# Threshold loss with no charge lost

**Student:** My planar charge-trap cell holds 10¹³ electrons per cm² in its nitride. Their centroid moves 1 nm toward the gate, and none escapes. Why should the threshold change?

**Lecturer:** Premises first. The stack is metal gate, blocking oxide (thickness $t_B$, absolute permittivity $\varepsilon_B$), nitride ($t_N$, $\varepsilon_N$), tunnel oxide, channel. Each dielectric is linear and homogeneous, the cell is laterally uniform, and other insulator charges stay fixed. Let $x$ run from the nitride's gate-side face toward the channel. The stored charge density is $-\eta Qp(x)$, where $Q$ is the magnitude per area, $p\ge0$ integrates to one, and $\eta=+1$ for electrons, $-1$ for holes.

**Student:** But Gauss's law counts total charge, not position.

**Lecturer:** It gives the field; voltage also involves distance. Threshold means a prescribed channel surface potential and charge, so storing charge leaves the tunnel-oxide field at threshold unchanged. The extra electric displacement along $x$ is therefore $\eta Q\int_x^{t_N}p\,dx'$ in the nitride and $\eta Q$ in the blocking oxide. Divide by the permittivities, integrate, and exchange the order of integration. Relative to the empty cell, the threshold is

$$\Delta V_T=\eta Q\left(\frac{t_B}{\varepsilon_B}+\frac{\bar x}{\varepsilon_N}\right),\qquad \bar x=\int_0^{t_N}x\,p\,dx .$$

Moving the centroid by $s$ toward the gate replaces $\bar x$ by $\bar x-s$, giving the change

$$\delta V_T=-\frac{\eta Qs}{\varepsilon_N},\qquad \frac{\delta V_T}{\Delta V_T}=-\frac{s}{\bar x+\varepsilon_Nt_B/\varepsilon_B}.$$

Now predict, one change at a time.

**Student:** Twice the charge doubles the loss but keeps the fraction. Motion toward the channel makes $s$ negative, raising the threshold. Holes moving gateward raise it too, so holes gain?

**Lecturer:** Their $\Delta V_T$ is negative and rises toward zero. Its magnitude still falls.

**Student:** A thicker blocking oxide enlarges $\Delta V_T$. Surely it enlarges the loss.

**Lecturer:** Its voltage at threshold is the same before and after, so it cancels. The loss stays and the fraction shrinks. Doubling $\varepsilon_N$ does halve the loss, because the same displacement needs half the field.

**Student:** Show me numbers.

**Lecturer:** Take a model with assumed values $\varepsilon_N/\varepsilon_0$ = 7, $\varepsilon_B/\varepsilon_0$ = 4, $t_N$ = 6 nm and $t_B$ = 8 nm, with the centroid initially at mid-nitride.

| Case | Initial $\Delta V_T$ (V) | $\delta V_T$ (V) | $\delta V_T/\Delta V_T$ (%) |
|---|---|---|---|
| Your cell | 4.39 | −0.259 | −5.88 |
| $Q$ doubled | 8.79 | −0.517 | −5.88 |
| Motion reversed | 4.39 | +0.259 | +5.88 |
| Holes | −4.39 | +0.259 | −5.88 |
| $t_B$ doubled | 8.01 | −0.259 | −3.23 |
| $\varepsilon_N$ doubled | 4.01 | −0.129 | −3.23 |

The last two fractions coincide because both changes double $\varepsilon_Nt_B$.

Compare your cell with the three doubled cases by plotting $\Delta V_T$ against the centroid $\bar x$ across the 6 nm nitride, with the stored charge and the stack fixed along each line. Doubling $t_B$ lifts the line without changing its slope, so the 1 nm gateward move between the vertical markers costs the same voltage. Doubling $Q$ doubles the slope $Q/\varepsilon_N$ and with it the loss, while doubling $\varepsilon_N$ halves both.

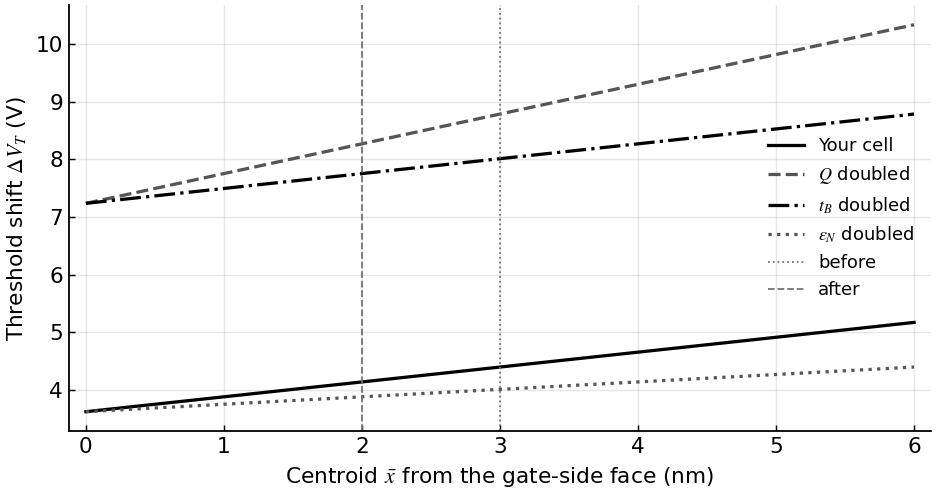

**Student:** What if the cloud spreads, or keeps moving? Could I lose everything?

**Lecturer:** Spreading at fixed centroid changes nothing. For charge of one sign confined to the nitride, $0\le\bar x\le t_N$, so

$$|\delta V_T|\le\frac{Qt_N}{\varepsilon_N},$$

here 1.55 V, reached by a sheet crossing from face to face. Doubling $t_N$ doubles this bound. Your centred charge can lose at most half of it, 0.776 V, leaving the blocking-oxide term of 3.62 V.

**Student:** So a threshold drop doesn't prove leakage.

**Lecturer:** Right. Your cell's drop equals that from removing 5.88% of the electrons at fixed centroid, yet every electron is still there.